**Dissolved copper in a recycled slurry loop: limits and scaling**

**Result**

A polishing pad receives slurry at volume flow Q and releases dissolved copper into it at mass rate G. A fraction r of the outflow returns through an ion-exchange bed that removes a fraction f of the copper in one pass. The rest of the outflow goes to drain untreated, and fresh slurry replaces it. The steady outlet concentration is

c = G / (Q [1 − r(1 − f)]).

Without a bed (f = 0) this is G/(Q[1 − r]), which diverges as r → 1. With a bed of fixed f > 0 it tends to the finite value G/(fQ).

**Premises and derivation**

- The volume flow is Q at both the pad inlet and the pad outlet.
- Fresh slurry carries no copper, and all released copper stays dissolved.
- G and f do not depend on c or Q.
- 0 ≤ r ≤ 1 and 0 ≤ f ≤ 1. Concentrations are mass per volume.

Let c_in be the concentration at the pad inlet. The copper balance over the pad is Qc = Qc_in + G. The returned stream has flow rQ and concentration (1 − f)c, and the fresh stream adds none, so c_in = r(1 − f)c. Eliminating c_in gives the result, provided r(1 − f) < 1.

**Dimensional analysis**

Take mass, volume and time as base dimensions. The quantities c, G and Q then form one dimensionless group, cQ/G, while r and f are already dimensionless. Hence cQ/G = A(r, f), where A is the gain of the loop over once-through operation. Dimensions alone do not fix A. The balance does, and it shows that r and f enter through one combination:

A = 1/(1 − p), with p = r(1 − f).

Here p is the fraction of the outlet copper that comes back to the pad. For p < 1 the gain is the geometric series 1 + p + p² + …, whose terms count copper released on this pass, one pass ago, two passes ago and so on.

With the fresh fraction b = 1 − r, the denominator becomes

1 − p = b + f − bf.

This is symmetric in b and f: exchanging the values of the fresh fraction and the bed efficiency leaves c unchanged.

**Regimes of r and f**

*Weak return: r small, or f near one.* Both make p small, and

A = 1 + p + …

The sum 1 + p falls short of A by the fraction p², because (1 + p)(1 − p) = 1 − p².

*Nearly full return: b small at fixed f > 0.* Write b + f − bf = f(1 + u) with u = b(1 − f)/f. Then

A = (1/f)(1 − u + …) = 1/f − b(1 − f)/f² + …

The bed sets the level, and a little fresh slurry lowers it. The two-term form falls short of A by the fraction u².

*Weak bed: f small at fixed b > 0.* Write b + f − bf = b(1 + v) with v = rf/b. Then

A = (1/b)(1 − v + …) = 1/b − f(1 − b)/b² + …

The drain sets the level, and the two-term form falls short of A by the fraction v².

*Both b and f small.* When b and f vanish in a fixed ratio f/b = k > 0, u tends to 1/k and v to k, so neither tends to zero. Factoring out b + f instead gives

A = 1/(b + f) + bf/(b + f)² + …

The expansion parameter is bf/(b + f). It is at most (b + f)/4, since 4bf ≤ (b + f)². Along a path f = kb the gain grows as 1/[(1 + k)b], so its size near this corner depends on the path taken.

**Where the crossovers lie**

*Drain against bed.* The drain removes copper at rate bQc and the bed at rate rfQc. Their ratio, bed to drain, is v. The two are equal at v = 1, which means

r* = 1/(1 + f), or at given r, f* = (1 − r)/r.

The second form is a possible efficiency when r ≥ 1/2. At the crossover A = (1 + f)/(2f).

*New copper against returned copper.* The pad inlet brings in copper at rate pG/(1 − p). This equals G at p = 1/2, or r = 1/[2(1 − f)]. Such an r exists within the loop if f ≤ 1/2. For f > 1/2, newly released copper exceeds returned copper at every r.

**Regimes of flow**

At fixed r and f, c is proportional to G and to 1/Q. Raising Q in this way also raises the fresh flow F = (1 − r)Q. If F is held fixed instead, substituting r = 1 − F/Q gives

c = G / [F + f(Q − F)], for Q ≥ F.

Without a bed, c = G/F. Pumping the loop faster then changes nothing at the outlet, because the drain must carry away all of G in the flow F.

With a bed there are two regimes:

- Q close to F: c = (G/F)[1 − f(Q − F)/F + …].
- Q large: c = (G/(fQ))[1 − (1 − f)F/(fQ) + …].

Drain and bed remove equal amounts at Q = F(1 + f)/f, where c = G/(2F).

**Regimes of time**

Let the pad and its collection sump form one well-mixed volume V upstream of the split, and let the return line have no volume. This adds the dimensionless group Qt/V. The balance is

V dc/dt = G − Q(1 − p)c.

From a copper-free start its solution for p < 1 is

c(t) = c∞[1 − exp(−t/τ)], with τ = V/[Q(1 − p)] and c∞ = Gτ/V.

The gain A multiplies both the final level and the time needed to reach it. Early on,

c = (Gt/V)[1 − t/(2τ) + …],

so the first rise does not depend on r or f. The early line meets the final level at t = τ.

At r = 1 and f = 0 there is no steady state: c = Gt/V grows without bound. This is what the divergence of the steady formula means.

**Numbers for a copper loop**

The loop runs at Q = 4 cm³/s and r = 0.9. The model assumes G = 5 mg/s and f = 0.4, so the concentrations below belong to the model. Note that 1 mg/cm³ = 1 g/L.

- Once-through level G/Q: 1.25 g/L.
- Returned fraction p: 0.540.
- Gain A: 2.17.
- Outlet concentration c: 2.72 g/L. With a copper mass of 63.55 amu this is 42.8 mol/m³.
- Inlet concentration pc: 1.47 g/L.

The parameters u = 0.150 and v = 3.60 place the loop on the bed-controlled side. The two-term form for nearly full return gives A ≈ 2.12, short by 2.25 percent. The series in v does not converge here, since v > 1.

The drain–bed crossover lies at r* = 0.714, and returned copper overtakes new copper at r = 0.833. The loop operates above both.

Now let the bed be nearly exhausted, with an assumed efficiency of 0.02. Then v = 0.180, and the drain controls the level. The form for small b and f gives A ≈ 8.472, against 8.475 from the full formula. The outlet rises to 10.6 g/L.

Without a bed the outlet concentration keeps climbing as the fresh fraction b = 1 − r shrinks, whereas with a bed it levels off towards G/(fQ). The curves show c against b at fixed Q = 4 cm³/s and G = 5 mg/s, for no bed, the nearly exhausted bed (f = 0.02) and the working bed (f = 0.4). The weaker bed stays close to the no-bed curve down to a smaller b and levels off at a higher concentration.

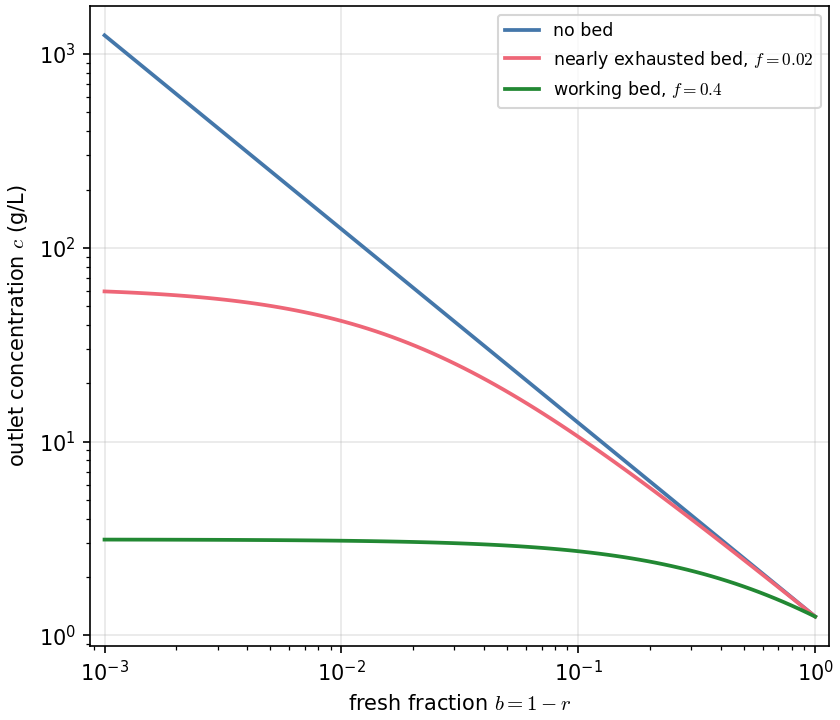

Outlet concentration in g/L, in the order no bed; nearly exhausted bed; working bed:

- r = 0: 1.25; 1.25; 1.25
- r = 0.5: 2.50; 2.45; 1.79
- r = 0.9: 12.5; 10.6; 2.72
- r = 0.99: 125; 41.9; 3.08
- r = 1: no steady state; 62.5; 3.12

For an assumed volume V = 8000 cm³, the working loop has τ = 4350 s.

**Working back from a copper limit**

Suppose c must not exceed c_max, and put m = c_max Q/G. If m < 1, once-through operation already breaks the limit, and no choice of r or f helps at this Q. If m ≥ 1, the condition A ≤ m becomes r(1 − f) ≤ 1 − 1/m. Therefore:

- At given f < 1, r may rise to (1 − 1/m)/(1 − f), or to 1 if that expression exceeds 1.
- At given r > 0, f must be at least 1 − (1 − 1/m)/r, or 0 if that expression is negative.
- At given r and f, Q must be at least GA/c_max.

For a limit of 2 g/L, m = 1.60, and the loop above exceeds the limit. Any one of three changes brings it down to the limit: lower r to 0.625, raise f to 0.583, or raise Q to 5.43 cm³/s at unchanged r.

With full return and no bed, the same limit is reached 3200 s after a copper-free start.

**What the bed has to carry**

The bed takes the share B = rf/(1 − p) = v/(1 + v) of all released copper. The same share sets the sensitivity of the outlet level to the bed:

∂ ln c/∂ ln f = −B.

A small relative fall δ in f therefore raises c by the relative amount Bδ, to first order. In the working loop B = 0.783.

Let the bed hold K moles of copper, let m_Cu be the mass of a copper atom, and let f stay constant until the bed is full. In steady operation with v > 0 the bed lasts

T = (K m_Cu N_A/G)(1 + 1/v).

For small v the life grows as 1/v, because most copper leaves by the drain. For large v it tends to K m_Cu N_A/G, whatever the value of f. For an assumed K = 5 mol the working bed lasts 8.12 × 10⁴ s, and the large-v limit is 6.36 × 10⁴ s. Less fresh slurry thus means a larger copper load on the bed, up to the full rate G.